# Crossover from phonon-assisted to direct trap tunnelling

A trap in the depleted junction of a DRAM storage node leaks charge by emitting electrons and holes in turn. Each carrier can take part of the energy it needs from phonons and tunnel through the barrier that remains. We derive the most probable division between the two steps, the field at which the thermal step drops out, and the mean retention time on both sides of that field.

## 1. Premises and conventions

Let $q>0$ be the elementary charge, $k$ Boltzmann's constant, $T$ the temperature and $F>0$ the magnitude of the electric field. The derivation is written for an electron. For a hole, reverse the energy axis and read valence band for conduction band.

- **P1, geometry.** Motion is along $x$, with the trap at $x=0$. The field is uniform over the tunnelling path and pushes the electron towards $x>0$. The zero of energy is the conduction-band edge at the trap.
- **P2, trap.** The level lies a depth $E_t$ below that edge, independent of field, temperature and lattice displacement. The binding potential has zero range in either charge state, so no Coulomb tail lowers the barrier.
- **P3, band.** The band is parabolic with effective mass $m$. The same dispersion holds at imaginary wave number inside the gap.
- **P4, phonons.** The lattice lifts the trapped electron by an energy $\varepsilon\ge0$. The lifts form a continuum of uniform density, occupied with Boltzmann weight. Escape does not disturb this distribution.
- **P5, escape.** The electron meets the barrier with an attempt frequency $\nu$, independent of $\varepsilon$, $T$ and $F$. It crosses at constant energy. Below the band edge the transmission probability is the WKB exponential with unit prefactor, whose exponent must be large at the energies that dominate. Above the edge the probability is 1.
- **P6, deep trap.** $E_t\gg kT$.

Depths are counted positive downwards from the band edge at the trap. After a lift $\varepsilon$ the electron is at depth

$$E=E_t-\varepsilon\le E_t .$$

Three kinds of escape are distinguished:

- $E\le0$: thermal emission over the barrier;
- $0<E<E_t$: phonon-assisted tunnelling;
- $E=E_t$: direct tunnelling from the trap level.

By P4 the normalised distribution of the lift is

$$p(\varepsilon)=\frac{1}{kT}\,e^{-\varepsilon/kT},\qquad \varepsilon\ge0. \tag{1}$$

## 2. Transmission of the triangular barrier

By P1 and P2 the band edge on the escape side is $U(x)=-qFx$. An electron at depth $E>0$ has energy $-E$. By P3 its envelope function obeys

$$-\frac{\hbar^2}{2m}\psi''-qFx\,\psi=-E\psi ,$$

that is,

$$\psi''=\kappa^2\psi,\qquad \kappa(x)=\frac{\sqrt{2m(E-qFx)}}{\hbar}.$$

The barrier height above the electron's energy is $E-qFx$. It falls linearly from $E$ at the trap to zero at the exit point $x_E=E/(qF)$. A lift therefore makes the barrier both lower and thinner.

The WKB amplitude decays as $\exp(-\int\kappa\,dx)$, so the probability decays with twice that exponent. Write the transmission as $D(E)=e^{-S(E)}$ and substitute $\xi=E-qFx$:

$$S(E)=2\int_0^{x_E}\kappa\,dx=\frac{2\sqrt{2m}}{q\hbar F}\int_0^E\sqrt{\xi}\,d\xi=\frac{4\sqrt{2m}\,E^{3/2}}{3q\hbar F}. \tag{2}$$

For $E\le0$ set $S=0$, which gives $D=1$ as P5 requires. For $E>0$, differentiation of (2) gives

$$S'(E)=\frac{\sqrt{8mE}}{q\hbar F},\qquad S(E)=\frac23\,E\,S'(E). \tag{3}$$

The slope $S'$ vanishes for $E\le0$, is continuous at $E=0$ and increases for $E>0$. Hence $S$ is non-decreasing and convex on the whole axis.

## 3. The emission rate

The rate $r$ at which an occupied trap emits is the attempt frequency times the transmission averaged over (1). In terms of the depth,

$$r=\frac{\nu}{kT}\int_{-\infty}^{E_t}e^{-\Phi(E)}\,dE,\qquad \Phi(E)=\frac{E_t-E}{kT}+S(E). \tag{4}$$

The first term of $\Phi$ is the cost of the lift and falls with depth. The second is the cost of tunnelling and rises with depth. Among the electrons that escape, the depth $E$ has a probability density proportional to $e^{-\Phi(E)}$.

With $s=\varepsilon/kT$ the same rate reads

$$r=\nu\int_0^\infty e^{-s}\,D(E_t-skT)\,ds. \tag{5}$$

Since $D\le1$, the integrand is bounded by $e^{-s}$, and dominated convergence allows limits to be taken under the integral.

- For $F\to0$, $D$ tends to zero at every positive depth. The range $s\ge E_t/kT$ remains and gives the thermal rate $r_0$.
- For $T\to0$, $D$ tends to $D(E_t)$ at every $s$. This gives the direct tunnelling rate $r_d$.

The two rates are

$$r_0=\nu\,e^{-E_t/kT},\qquad r_d=\nu\,e^{-S_t},\qquad S_t\equiv S(E_t). \tag{6}$$

Raising $T$ at fixed $s$ lowers the argument of $D$ in (5) and so cannot lower $D$. Therefore $r$ is a non-decreasing function of temperature, and $r\ge r_d$ at every temperature.

## 4. The most probable escape depth

The most probable escaping electron sits at the minimum of $\Phi$. Leave the restriction $E\le E_t$ aside for this section. For $E\le0$ the slope is $\Phi'=-1/kT$, so no minimum lies there. For $E>0$, by (3),

$$\Phi'(E)=-\frac{1}{kT}+\frac{\sqrt{8mE}}{q\hbar F}. \tag{7}$$

This slope starts negative and increases without bound. It has a single zero, which is the global minimum of $\Phi$. Setting (7) to zero gives $\sqrt{8mE}=q\hbar F/kT$, and squaring gives

$$\boxed{E^*=\frac{(q\hbar F)^2}{8m\,(kT)^2}} \tag{8}$$

At this depth a further lift $d\varepsilon$ costs $d\varepsilon/kT$ in the Boltzmann exponent and saves the same amount in the tunnelling exponent. The trap depth enters $\Phi$ as an additive constant, so $E^*$ does not depend on it.

To find the value at the minimum, use $S'(E^*)=1/kT$ in (3). Then $S(E^*)=2E^*/(3kT)$, and

$$\Phi(E^*)=\frac{E_t-E^*}{kT}+\frac{2E^*}{3kT}=\frac{E_t}{kT}-\frac{(q\hbar F)^2}{24\,m\,(kT)^3}. \tag{9}$$

Stopping at depth $E^*$ saves $E^*/kT$ relative to emission over the barrier. Tunnelling takes back two thirds of this saving. The net reduction of the exponent is $E^*/(3kT)$.

## 5. The crossover

Now restore the restriction $E\le E_t$, which states that the lift cannot be negative. There are two cases.

**Case $E^*<E_t$.** The minimum lies inside the range of (4). The most probable electron is lifted by $E_t-E^*$ and tunnels from depth $E^*$.

**Case $E^*\ge E_t$.** The slope $\Phi'$ is negative for all $E<E_t$. The smallest value of $\Phi$ in the range is at the end point $E=E_t$. The most probable electron takes no energy from the lattice and tunnels directly.

The boundary is $E^*=E_t$. Solving (8) for the field, direct tunnelling takes over when

$$\boxed{F\ge F_c=\frac{kT\sqrt{8mE_t}}{q\hbar}} \tag{10}$$

Equations (8) and (10) combine to $E^*=E_t(F/F_c)^2$. The most probable lift is therefore

$$\varepsilon_m=\begin{cases}E_t\left(1-F^2/F_c^2\right), & F<F_c,\\ 0, & F\ge F_c.\end{cases} \tag{11}$$

It falls continuously to zero at $F_c$. The crossover field is proportional to $T$ and to $\sqrt{mE_t}$, so cooling lowers it. At fixed field, condition (10) reads $T\le T_c$, with

$$T_c=\frac{q\hbar F}{k\sqrt{8mE_t}},\qquad \frac{F}{F_c}=\frac{T_c}{T}. \tag{12}$$

## 6. Scaled form and leading exponent

Introduce

$$N=\frac{E_t}{kT},\qquad f=\frac{F}{F_c},\qquad u=\frac{E}{E_t}.$$

Evaluate (3) at the trap level and use (10):

$$S'(E_t)=\frac{1}{f\,kT},\qquad S_t=\frac{2N}{3f}. \tag{13}$$

By (2), $S=S_t\,u^{3/2}$. The part $E\le0$ of (4) integrates to $r_0$, and the rest becomes

$$r=r_0+\nu N\int_0^1e^{-Ng(u)}\,du,\qquad g(u)=1-u+\frac{2u^{3/2}}{3f}. \tag{14}$$

Thus $r/\nu$ depends on the two numbers $N$ and $f$. By P6, $N$ is large. Laplace's method then gives $-N^{-1}\ln(r/\nu)\to G(f)$ for $N\to\infty$ at fixed $f$, where $G$ is the minimum of $g$ on $[0,1]$. The term $r_0$ does not alter this limit, because its exponent is $Ng(0)$ and $g(0)>G$.

The minimum is at $u=f^2$ for $f<1$ and at $u=1$ otherwise. Inserting these values,

$$G(f)=\begin{cases}1-f^2/3, & f\le1,\\ 2/(3f), & f\ge1.\end{cases} \tag{15}$$

In leading order $\ln r$ is thus linear in $F^2$ below the crossover and linear in $1/F$ above it. At $f=1$ both branches have the value $2/3$ and the slope $-2/3$. The second derivative jumps from $-2/3$ to $4/3$.

The difference of the two expressions factorises:

$$\frac{2}{3f}-\left(1-\frac{f^2}{3}\right)=\frac{(1-f)^2(2+f)}{3f}. \tag{16}$$

For $f<1$ it is positive, so the assisted path exceeds the direct one by a factor exponential in $N$. The zero at $f=1$ is double: the branches touch without crossing. For $f>1$ the expression $1-f^2/3$ is again the smaller one, but it belongs to $u=f^2>1$, outside the range of integration, and must be discarded. The crossover is set by the restriction $E\le E_t$.

## 7. The rate with its prefactor

### Below the crossover

Put $E=E^*(1+w)$ and define $\lambda=E^*/kT=Nf^2$. Then $\Phi=N-\lambda\,\eta(w)$, where

$$\eta(w)=(1+w)-\frac23(1+w)^{3/2}=\frac13-\frac{w^2}{4}+\frac{w^3}{24}-\frac{w^4}{64}+\dots \tag{17}$$

Since $dE/kT=\lambda\,dw$, the rate is

$$r=r_0+\nu\lambda\,e^{-N}\int_{-1}^{1/f^2-1}e^{\lambda\eta(w)}\,dw .$$

To second order the integrand is a Gaussian in $w$ of variance $2/\lambda$. The escape depths are spread about $E^*$ with standard deviation

$$\sigma=E^*\sqrt{2/\lambda}=\sqrt{2E^*kT}.$$

Require both ends of the range to lie many $\sigma$ from the peak: $\lambda\gg1$ and $E_t-E^*\gg\sigma$. The limits may then be sent to infinity, and $\int e^{-\lambda w^2/4}\,dw=\sqrt{4\pi/\lambda}$ gives

$$r\simeq2\sqrt{\pi\lambda}\;\nu\,\exp\!\left(-N+\frac{\lambda}{3}\right). \tag{18}$$

The term $r_0$ has been dropped. Its ratio to (18) is $e^{-\lambda/3}/(2\sqrt{\pi\lambda})$, exponentially small in $\lambda$.

The first correction follows by expanding the cubic and quartic terms of (17) out of the exponent. Odd powers average to zero over the Gaussian, while $\langle w^4\rangle=12/\lambda^2$ and $\langle w^6\rangle=120/\lambda^3$. The relative correction is

$$-\frac{\lambda}{64}\langle w^4\rangle+\frac12\left(\frac{\lambda}{24}\right)^2\langle w^6\rangle=-\frac{3}{16\lambda}+\frac{5}{48\lambda}=-\frac{1}{12\lambda}.$$

### Bounds above the crossover

A convex function lies above each of its tangents. Take the tangent of $S$ at $E_t$, with the slope (13):

$$S(E_t-skT)\ge S_t-\frac{s}{f}.$$

Inserted in (5), this bounds the integrand by $e^{-S_t}e^{-s(1-1/f)}$. For $f>1$ the integral of this bound converges. Together with $r\ge r_d$ from Section 3,

$$r_d\le r\le\frac{f}{f-1}\,r_d\qquad(f>1). \tag{19}$$

All assisted paths and the emission over the barrier together raise the direct rate by at most the factor $f/(f-1)$, whatever the value of $N$. For $F\ge2F_c$ this factor is at most 2.

### Through the crossover

At $f=1$ the Gaussian peak reaches the end of the range, which violates the condition for (18), and the upper bound in (19) diverges. To cover this region, expand about the end point. With $u=1-v$,

$$g(1-v)=\frac{2}{3f}+\left(1-\frac1f\right)v+\frac{v^2}{4f}+\frac{v^3}{24f}+\dots \tag{20}$$

Take $f\ge1$, or $1-f$ at most of order $N^{-1/2}$. The linear and quadratic terms then confine $v$ to values of order $N^{-1/2}$ or less. The cubic term changes $Ng$ by order $N^{-1/2}$ or less and is dropped. Extending $v$ to infinity and dropping $r_0$ make relative changes exponentially small in $N$.

Completing the square gives, for $b>0$,

$$\int_0^\infty e^{-av-bv^2}\,dv=\frac12\sqrt{\frac{\pi}{b}}\;e^{a^2/4b}\,\operatorname{erfc}\!\left(\frac{a}{2\sqrt b}\right).$$

With $a=N(1-1/f)$ and $b=N/(4f)$, equation (14) becomes

$$r\simeq r_d\,\sqrt{\pi Nf}\;e^{y^2}\operatorname{erfc}(y),\qquad y=(f-1)\sqrt{\frac Nf}. \tag{21}$$

Three cases follow.

- For large negative $y$, with $f$ still close to 1, $\operatorname{erfc}y\to2$. The exponent $y^2=N(1-f)^2/f$ agrees with $N$ times (16) to leading order in $1-f$. Equation (21) thus joins (18).
- At $y=0$, $r\simeq\sqrt{\pi N}\,r_d$. At $F_c$ the exponent is already that of direct tunnelling, but phonons still supply a prefactor $\sqrt{\pi N}$.
- For $y\gg1$, $e^{y^2}\operatorname{erfc}y\to1/(\sqrt\pi\,y)$, and the rate approaches the upper bound in (19):

$$r\simeq\frac{r_d}{1-F_c/F}=\frac{r_d}{1-T/T_c}. \tag{22}$$

The change from (18) to (22) takes place over $|y|\lesssim1$. The crossover is therefore a smooth one, of relative half-width

$$\frac{|F-F_c|}{F_c}\sim\frac{1}{\sqrt N}=\sqrt{\frac{kT}{E_t}}.$$

The tunnelling exponent at the most probable depth is $2Nf^2/3$ below the crossover and $2N/(3f)$ above it. The WKB condition in P5 thus restricts the field to $N^{-1/2}\ll f\ll N$. By P6 this range contains the crossover.

## 8. Apparent activation energy

Let $\beta=1/kT$ and define $E_a=-\partial\ln r/\partial\beta$ at fixed field. By (1) and P5,

$$r=\nu\beta\int_0^\infty e^{-\beta\varepsilon}D(E_t-\varepsilon)\,d\varepsilon ,$$

where neither $\nu$ nor $D$ depends on $\beta$. Differentiating the prefactor and the integral gives

$$E_a=\langle\varepsilon\rangle-kT, \tag{23}$$

with $\langle\varepsilon\rangle$ the mean lift of the electrons that escape.

Below the crossover, the cubic term of (17) shifts the mean of $w$ by $\lambda\langle w^4\rangle/24=1/(2\lambda)$. The mean depth is then $E^*+kT/2$, and the mean lift is $E_t-E^*-kT/2$.

Above the crossover, for $y\gg1$, the linear term of (20) governs the distribution. The lift has a density proportional to $\exp[-(1-1/f)\varepsilon/kT]$, with mean $kTf/(f-1)$.

Inserting the two means in (23),

$$E_a\simeq\begin{cases}E_t-E^*-\tfrac32kT, & \text{in the range of (18)},\\ kT/(f-1), & \text{in the range of (22)}.\end{cases} \tag{24}$$

On cooling at fixed field, $E^*$ grows as $1/T^2$ and consumes the activation energy. Below $T_c$ the second line equals $kT^2/(T_c-T)$ and tends to zero with $T$. The plot of $\ln r$ against $1/T$ flattens to the level $\ln r_d$.

## 9. Mean retention time

One further premise connects the rate to the cell.

- **P7, cell.** A single trap in the reverse-biased junction is the sole leakage path of a node of capacitance $C$. Emitted carriers are swept out without recapture. The bit is lost when the node voltage has dropped by $\Delta V$, with $C\Delta V\gg q$. The field at the trap is held constant during this drop.

An occupied trap emits an electron at rate $r_n$ and becomes empty. An empty trap emits a hole at rate $r_p$ and becomes occupied. For a band gap $E_g$, the rate $r_n$ is (14) at depth $E_t$, and $r_p$ is (14) at depth $E_g-E_t$ with the hole mass and attempt frequency. Each step has its own crossover field (10).

A step of constant rate $r$ has the waiting-time density $re^{-rt}$, with mean $1/r$. One cycle of two steps moves a charge $q$ across the junction, and the bit is lost after $C\Delta V/q$ cycles. Mean times add, so

$$t_{\rm ret}=\frac{C\Delta V}{q}\left(\frac{1}{r_n}+\frac{1}{r_p}\right). \tag{25}$$

Take a mid-gap trap, $E_t=E_g/2$, with equal masses and attempt frequencies for the two carriers. Then $r_n=r_p=r$ and

$$t_{\rm ret}=\frac{2C\Delta V}{q\,r}. \tag{26}$$

In the phonon-assisted range, (18) gives

$$t_{\rm ret}\simeq\frac{C\Delta V}{q\nu\sqrt{\pi\lambda}}\exp\!\left(\frac{E_t-E^*/3}{kT}\right). \tag{27}$$

For $T<T_c$, the bounds (19) and $f=T_c/T$ give

$$\left(1-\frac{T}{T_c}\right)t_0\le t_{\rm ret}\le t_0,\qquad t_0=\frac{2C\Delta V}{q\nu}\,e^{S_t}. \tag{28}$$

By (22), $t_{\rm ret}$ is close to the lower bound when $y\gg1$. The ceiling $t_0$ does not depend on temperature, and no amount of cooling lifts the retention time above it. It depends exponentially on the field, since $S_t\propto1/F$.

## 10. Illustration: a model cell at 77 K

Take a model cell with the following assumed parameters. All results below are those of this model.

- Band gap 1.1 eV with a mid-gap trap, so that $E_t$ = 0.550 eV.
- Mass of both carriers 0.25 times the free-electron mass.
- Attempt frequency $\nu$ = 10¹² s⁻¹.
- Capacitance $C$ = 10 fF and allowed drop $\Delta V$ = 0.3 V, which make 1.87 × 10⁴ cycles.
- Operating field at the trap $F$ = 600 kV/cm.

**Crossover field.** At 77 K, $kT$ = 6.64 meV and $N$ = 82.9. Equation (10) gives

$F_c$ = 252 kV/cm,

with a relative half-width $N^{-1/2}$ = 0.11.

The table follows the trap through the crossover at this temperature. The lift is from (11), and the rate is from numerical integration of (14). The last column divides the closed form named there by that rate.

| $f$ | $F$ (kV/cm) | $\varepsilon_m$ (meV) | $r$ (s⁻¹) | $r/r_d$ | closed form over $r$ |
|---|---|---|---|---|---|
| 1/2 | 126 | 412 | 1.61 × 10⁻²⁰ | 1.60 × 10¹⁶ | 1.004, by (18) |
| 3/4 | 189 | 241 | 1.36 × 10⁻¹⁶ | 1.36 × 10⁴ | 1.002, by (18) |
| 1 | 252 | 0 | 1.58 × 10⁻¹¹ | 15.8 | 1.022, by (21) |
| 2 | 504 | 0 | 1.98 | 1.98 | 1.012, by (22) |
| 3 | 756 | 0 | 1.49 × 10⁴ | 1.49 | 1.005, by (22) |

Each closed form is within 3 percent of the integral. The gain from phonons, $r/r_d$, falls from many orders of magnitude at $F_c/2$ to less than 2 at $2F_c$.

**The cell at its operating field.** The direct path has length $E_t/(qF)$ = 9.17 nm, so P1 requires a uniform field over this distance on each side of the trap. Its exponent is $S_t$ = 23.2, and $r_d$ = 82.5 s⁻¹. By (12) the crossover temperature is $T_c$ = 183 K. The cell is therefore in the phonon-assisted range at 300 K and in the direct range at 77 K.

In the next table $r$ and $E_a$ come from numerical integration in (14) and (23), and $t_{\rm ret}$ from (26).

| Quantity | 300 K | 77 K |
|---|---|---|
| $F_c$ (kV/cm) | 982 | 252 |
| $f$ | 0.611 | 2.38 |
| most probable depth (meV) | 205 | 550 |
| most probable lift (meV) | 345 | 0 |
| $E_a$ (meV) | 306 | 4.64 |
| $r$ (s⁻¹) | 8.00 × 10⁴ | 141 |
| $t_{\rm ret}$ (s) | 0.468 | 265 |

At 300 K the closed form (27) gives 0.462 s. At 77 K the bounds (28) place the retention time between 263 s and 454 s, and the integral lies within 2 percent of the lower bound.

Cooling from 300 K to 77 K multiplies the retention time by 570. A constant activation energy equal to its value at 300 K would give a factor of 7.4 × 10¹⁴; the gain is far smaller because $E_a$ collapses according to (24).

All further cooling can add at most the factor $t_0/t_{\rm ret}$ = 1.71. Lowering the field by one tenth at 77 K, with (14) and (26) evaluated again, multiplies the retention time by 12.2. In this cell that reduction of the field gains more than cooling to absolute zero.

The retention time at the operating field rises steeply on cooling, bends over below $T_c$ = 183 K and levels off towards the ceiling $t_0$ = 454 s, while at the lower field it already lies well above that ceiling at 77 K. The curves show (26) against temperature, with $r$ from numerical integration of (14), for $F$ = 600 kV/cm and 540 kV/cm and all other parameters of the cell held fixed.

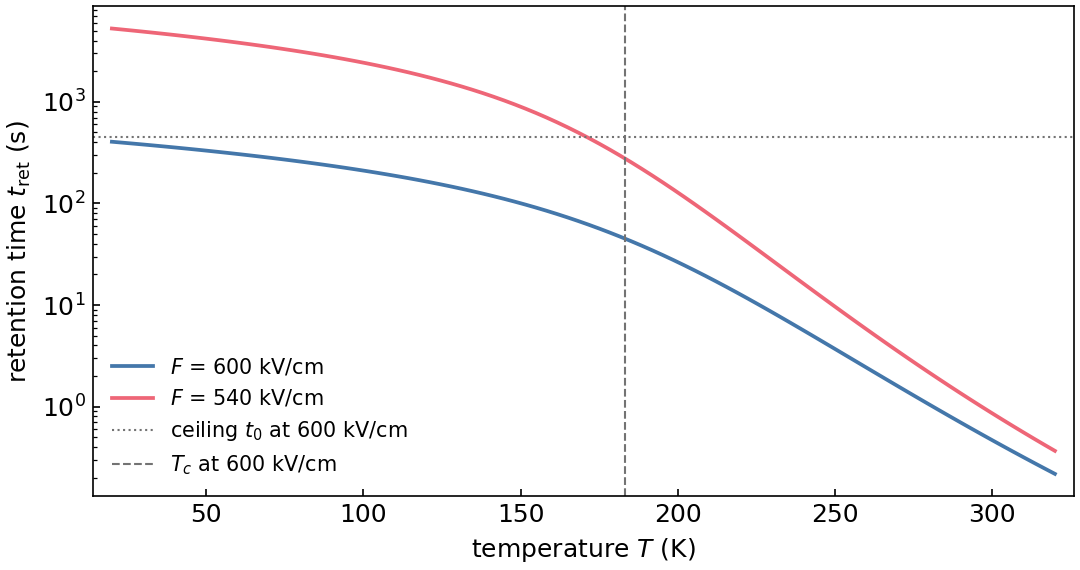

